# Cube, octahedron or something between?

A crystal of fixed volume $V$ can lower its surface energy by choosing its facets. Here only {100} and {111} facets are allowed, with energies per area $\gamma_{100}$ and $\gamma_{111}$; edge energies and elastic strain are neglected. The figure compares the complete cube, the complete octahedron and the Wulff shape, which is re-optimised at every ratio $r=\gamma_{100}/\gamma_{111}$. The dashed curves split the energy of the Wulff shape between its two facet families. The dotted line marks the ratio for an unrelaxed fcc crystal at zero temperature, obtained by counting broken nearest-neighbour bonds.

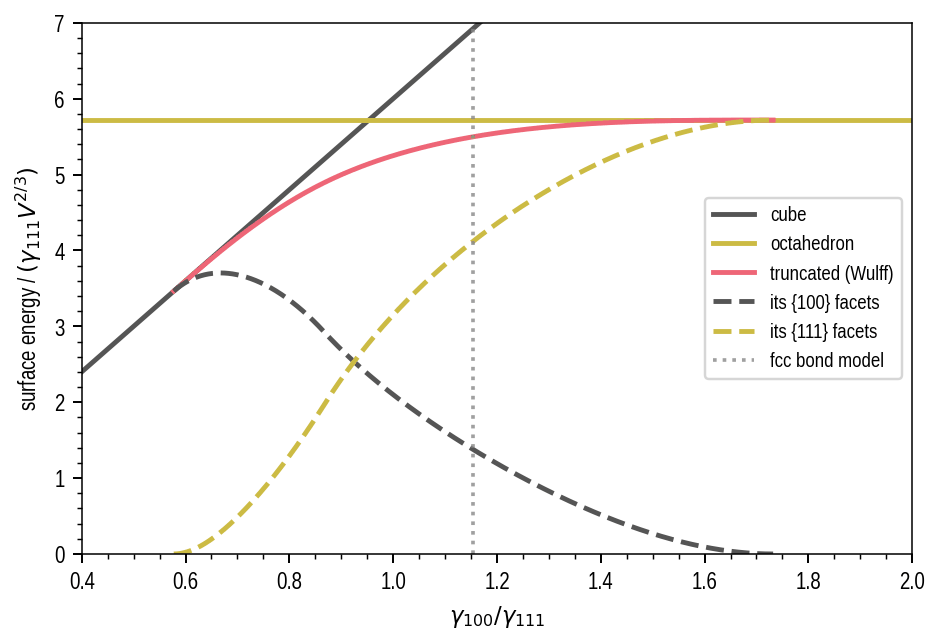

**1. Suppose a synthesis can deliver only complete cubes or complete octahedra. Where should the choice switch, and what does the restriction cost there?**

It should switch where the two solid straight lines cross. This lies slightly to the left of $r=1$, because the octahedron has less area than a cube of equal volume: with equal facet energies it already wins, by 5.72 to 6.

From the crossing, go straight down to the salmon curve. The drop is about 0.6, so either complete shape costs roughly 10% of the energy at the point where the choice between them is indifferent.

**2. On the dotted line, what share of the Wulff shape's energy sits on {100} facets? How much more energy would a complete octahedron need?**

The dashed grey curve is at about 1.4 and the salmon curve at 5.5, so the share is about a quarter. Yet the octahedron, which has no {100} facets at all, lies only about 0.2 higher, or 4%.

The two numbers answer different questions. Removing the {100} facets at fixed volume requires more {111} area. Follow the dashed yellow curve from the dotted line to its right-hand end: that rise is the price of the extra {111} surface, and it slightly exceeds the 1.4 saved.

**3. Why does the salmon curve merge so gently with the octahedron line?**

At a minimum, a small change of shape costs nothing to first order. The slope of the salmon curve is therefore just the {100} area divided by $V^{2/3}$.

Let $\delta=\sqrt3-r$ be the distance from the ratio at which the octahedron becomes complete. Each vertex is cut by a square whose side grows in proportion to $\delta$, so near this limit the area grows as $\delta^2$. Integrating the slope gives an energy saving that grows as $\delta^3$.

Test this from the dotted line, where $\delta\approx0.58$ and the saving is about 0.2. Halving $\delta$ takes us to $r\approx1.44$, where the cubic law predicts a saving of about 0.03. There the salmon and yellow lines have indeed almost closed up. Small truncations are thus favoured, but only by a very weak energetic preference.

**4. A particle reaches its Wulff shape at the dotted line and is then frozen. Adsorbates later change $r$. Over what range does this fixed shape still beat both the complete cube and the complete octahedron?**

A frozen shape has fixed areas, so its energy in the units of the figure is a straight line in $r$. The cube and octahedron lines are two examples. Ours has a constant {111} part, about 4.1, and a {100} part that is 1.4 at $r=1.155$ and proportional to $r$:

$$E(r)\approx4.1+\frac{1.4}{1.155}\,r\approx4.1+1.21\,r .$$

Lay a ruler along the salmon curve at the dotted line: this is its tangent there. The tangent meets the two competitors where

$$6r=4.1+1.21r\;\Rightarrow\; r\approx0.86,$$

$$5.72=4.1+1.21r\;\Rightarrow\; r\approx1.34 .$$

Below this window the cube is the best of the three fixed shapes, and above it the octahedron is. Inside it, the frozen particle wins without adjusting a single facet.

The same construction works for every preparation ratio between the ends of the salmon curve. Each gives a tangent, and the salmon curve is the lower envelope of them all. Its downward curvature measures what re-faceting is worth: the more strongly it bends, the faster a frozen shape falls behind one that can adapt.